# Fewer bumps, same contact

Computer chips are polished flat by rubbing them with a rough plastic pad. The pad touches the chip wafer only at the tips of its tallest bumps, usually over less than a hundredth of the surface. Suppose you could remove three of every four bumps at random and press again with the same force. How much contact would be lost?

Over a wide range of conditions, none. The reason lies in how the bump heights are distributed.

Imagine a pad with many low bumps and ever fewer tall ones, the number above any level falling by the same factor for each further step in height. Such an exponential distribution has a height scale $s$. Whatever level you choose, the bumps that reach above it exceed it by $s$ on average.

Now lower a flat, rigid wafer onto this pad. As it sinks, the contacts already made grow, but new small ones join them. The average contact keeps the same size and carries the same force. A given load therefore needs a given number of contacts. If bumps are scarce, the wafer sinks a little further until it has found enough of them.

The maps below are calculated for a dry, springy pad whose bumps have equally rounded tips and do not disturb one another. The pad's properties are illustrative. Here $n$ is the number of bumps per area, $R$ the radius of their tips and $E$ the stiffness of the pad material. "Asperities" are the bumps, and each coloured line joins conditions with the same share of the surface in real contact.

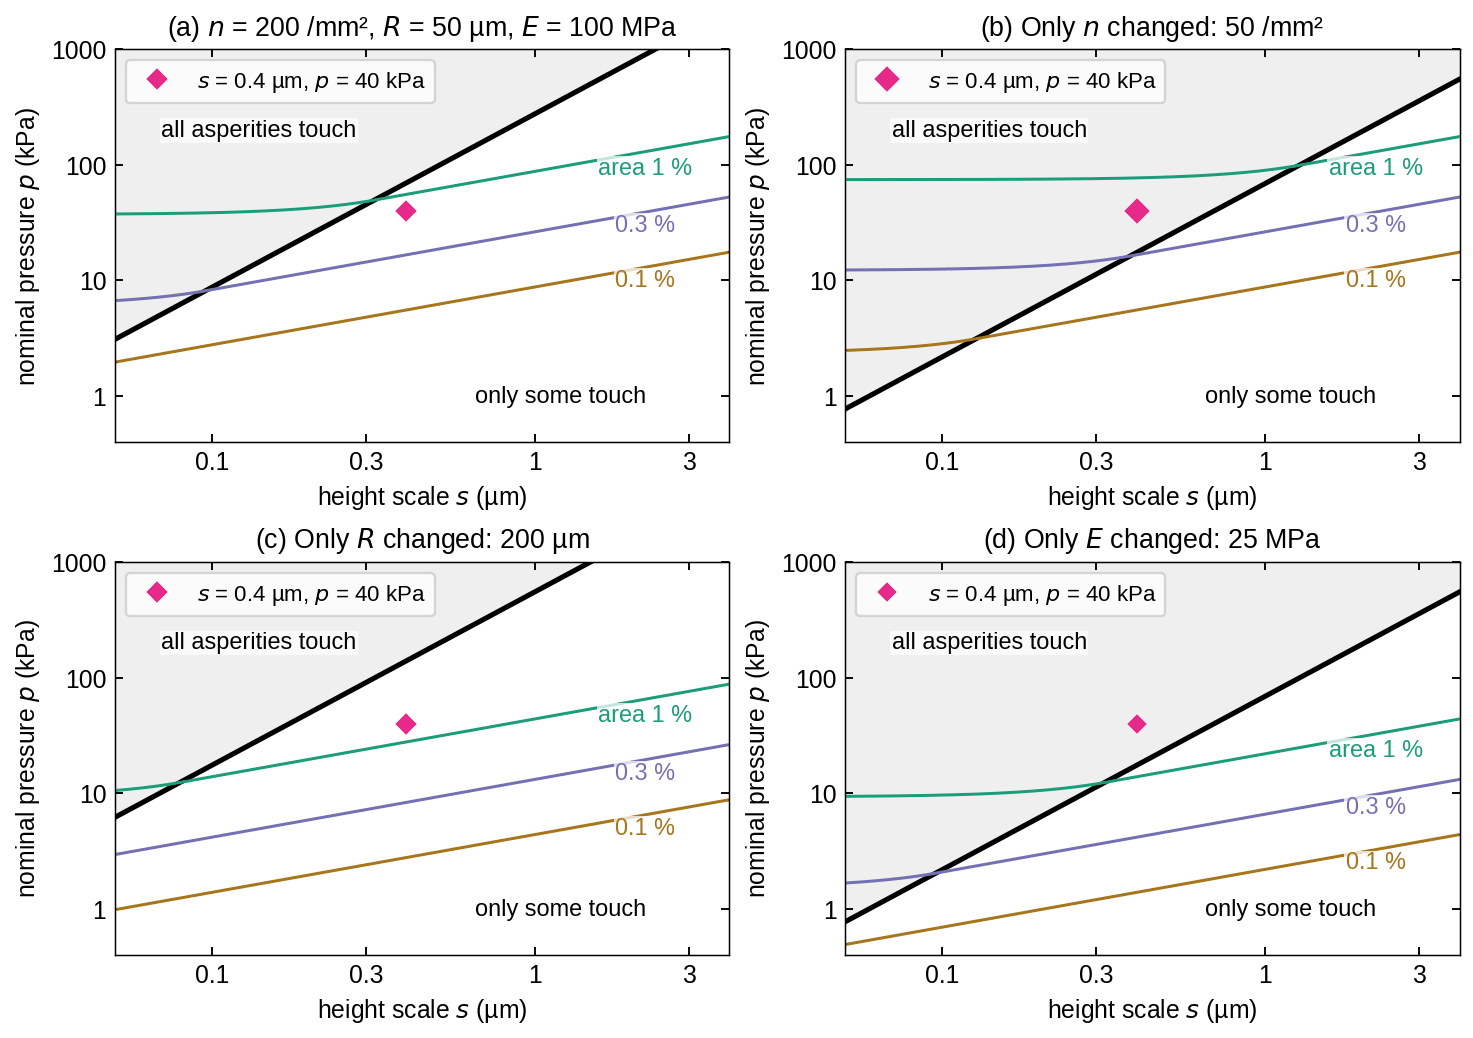

Compare the coloured lines in panels (a) and (b) at a height scale of 3 µm. Panel (b) has a quarter of the bumps, yet the lines have not moved. What has moved is the black border. Above it, every bump already touches, and the wafer has no reserves left to recruit.

There a different rule takes over. Follow the green line to the left edge of both panels, where it runs almost level, and compare the two pressures. Their ratio can be predicted. With a quarter of the bumps, each must supply four times the contact area. For a single rounded tip, force grows as area to the power 3/2, so each bump needs $4^{3/2}=8$ times the force. A quarter as many bumps, each pushing eight times as hard, require twice the pressure. In the grey region, losing bumps has a price.

## The law in the white region

Below the border, the share of the surface in contact follows

$$\text{contact share}\;\propto\;\frac{p}{E}\sqrt{\frac{R}{s}},$$

where $p$ is the pressure averaged over the whole pad. The number of bumps is absent. Stiffness enters in full, while tip radius and height scale enter only through a square root.

The pink diamond lets you test this. It marks the same pressure and height scale in every panel. In (a), read the green line directly above it. Dividing the diamond's pressure by that reading gives a contact share of about 0.7 %. Panel (c) has tips with four times the radius, so the law predicts twice the contact, about 1.4 %. The diamond should then lie on the other side of the green line, and it does.

The border has its own scaling: the pressure at which the last bump touches is proportional to $nE\sqrt{R}\,s^{3/2}$. Rounder tips thus help twice. They increase the contact at a given pressure, and they raise the pressure up to which the law holds.

## A pad that is not on the map

Take a pad that is both soft and round-tipped: $E=25$ MPa, $R=200$ µm, with $n=200$ bumps per mm² and $s=0.4$ µm. Press it at 20 kPa. No panel shows this combination, but two readings from panel (d) are enough.

1. **Find the contact.** At $s=0.4$ µm, read the pressure on the green line. The new tips have four times the radius used in that panel, so 1 % contact needs only half this pressure. Your 20 kPa is nearly three times the halved value, which gives a contact share of nearly 3 %.
2. **Check the border.** Read the black line at the same height scale and double it, since rounder tips raise the border. The result is about 35 kPa. At 20 kPa the pad is safely below it, and the answer stands.

The same check tells you how many bumps this pad can spare. The border falls in proportion to their number, and it may fall from 35 to 20 kPa before it reaches your working pressure. So the pad could lose about four bumps in ten, at random, with no loss of contact at all.

*At random* matters. If wear removes the tallest bumps instead, the heights are no longer exponential, and the law suffers first at light pressure, where those few tall bumps were carrying most of the load.